# The Frenkel pair that forgot its vacancy

Move one ion of charge $q=\pm e$ in NaCl from its lattice site to the nearest tetrahedral interstice, the centre of a small cube of eight ions. The model is rigid point ions with assumed charges $\pm e$. Short-range repulsion, electronic polarisation and relaxation are left out, so the energy sought is the unrelaxed Coulomb part.

The lattice constant is $a=$ 5.64 Å (300 K, listed by Wikipedia). The nearest-neighbour distance is $r_0=a/2$, and the ion moves by $d=\sqrt3\,a/4=$ 2.44 Å.

## Site potentials

For a neutral cell of volume $v$, in SI units and with zero average potential, Ewald summation gives

$$V(\mathbf s)=\frac{1}{\varepsilon_0 v}\sum_{\mathbf G\ne0}\frac{S(\mathbf G)}{G^2}e^{-G^2/4\eta^2+i\mathbf G\cdot\mathbf s}+\sum_j{}'\frac{q_j\,\mathrm{erfc}(\eta r_j)}{4\pi\varepsilon_0 r_j}-\frac{2\eta q_s}{4\pi\varepsilon_0\sqrt\pi}.$$

Here $S(\mathbf G)=\sum_j q_je^{-i\mathbf G\cdot\mathbf r_j}$ runs over one cell, $r_j$ is the distance from $\mathbf s$ to ion $j$, and $\eta$ is the splitting parameter. The prime omits an ion at $\mathbf s$ itself, whose charge is $q_s$; at an interstice $q_s=0$.

At the ion's own site the sum gives

$$V(\text{site})=-\frac{\alpha q}{4\pi\varepsilon_0r_0},\qquad \alpha=1.74756.$$

**Predict:** what is $V(i)$ at the cube centre?

Inversion through the centre exchanges cations and anions. Hence $V(i)=-V(i)=0$.

## Wrong attempt

*This attempt contains an error.*

1. Removing the ion costs $-qV(\text{site})$.
2. Inserting it at the interstice costs $qV(i)=0$.
3. Therefore
$$E_{\text{wrong}}=q[V(i)-V(\text{site})]=\frac{\alpha q^2}{4\pi\varepsilon_0r_0}=8.92\ \text{eV}.$$

## The symptom

**Predict:** apply the same recipe to an ion set down very close to its old site. What should the energy do?

It should tend to zero, since the crystal is being restored. Yet at a displacement $(t,t,t)\,r_0$ with $t=$ 0.01, the recipe gives 295 eV, and it diverges as $t\to0$. The moved ion is being repelled by itself.

## The faulty line

Line 2 is at fault. $V(i)$ belongs to the complete crystal, including the ion that line 1 removed.

## Mended derivation

**Predict:** which term must be subtracted from $V(i)$?

The missing ion contributed $q/(4\pi\varepsilon_0d)$ at the interstice. Insertion therefore costs

$$q\left[V(i)-\frac{q}{4\pi\varepsilon_0d}\right].$$

Interactions among the other ions do not change, so adding the removal cost gives

$$E=q[V(i)-V(\text{site})]-\frac{q^2}{4\pi\varepsilon_0d}.$$

The last term is the attraction between the interstitial and its vacancy, whose effective charge is $-q$. With $d=\sqrt3\,r_0/2$,

$$E=\frac{q^2}{4\pi\varepsilon_0r_0}\left(\alpha-\frac{2}{\sqrt3}\right)=3.03\ \text{eV}.$$

Near the old site, the subtracted term cancels the divergence and $E\to0$, as required.

The wrong recipe is compared with the mended one for an ion displaced by $(t,t,t)\,r_0$, up to the cube centre at $t=1/2$, with $a$ fixed at 5.64 Å. Towards small $t$ the wrong energy climbs steeply, while the mended one settles to zero. At the cube centre the two still differ by 5.90 eV.

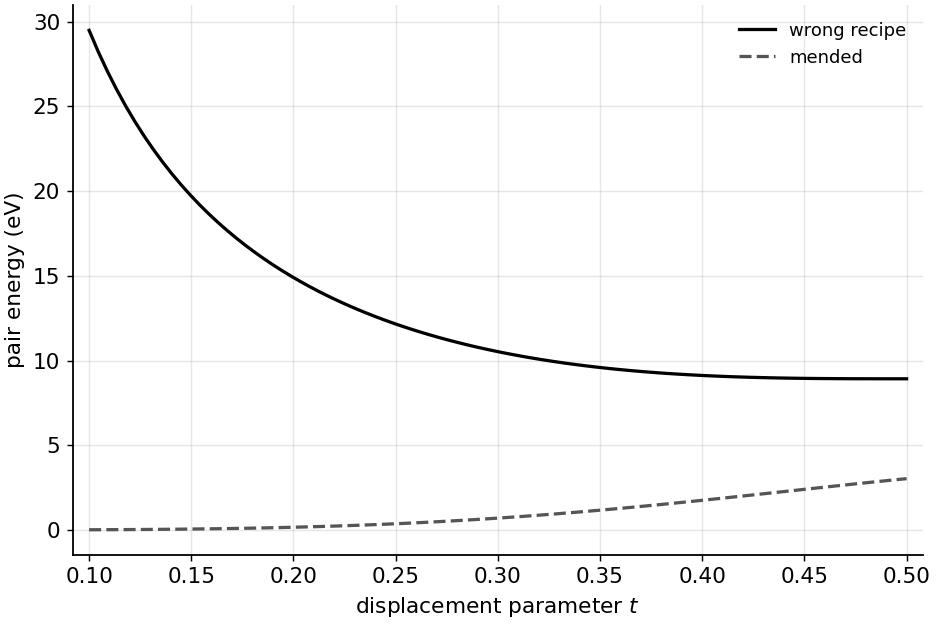

## Size of the error

The attempt is too high by

$$E_{\text{wrong}}-E=\frac{q^2}{4\pi\varepsilon_0d}=5.90\ \text{eV},$$

which makes it more than twice the model's correct energy.

**Predict:** for which pair would the attempt be right?

Every cube centre has $V(i)=0$, so the error falls as $1/d$ as the interstitial is placed farther away. The attempt gives the energy of a pair at infinite separation.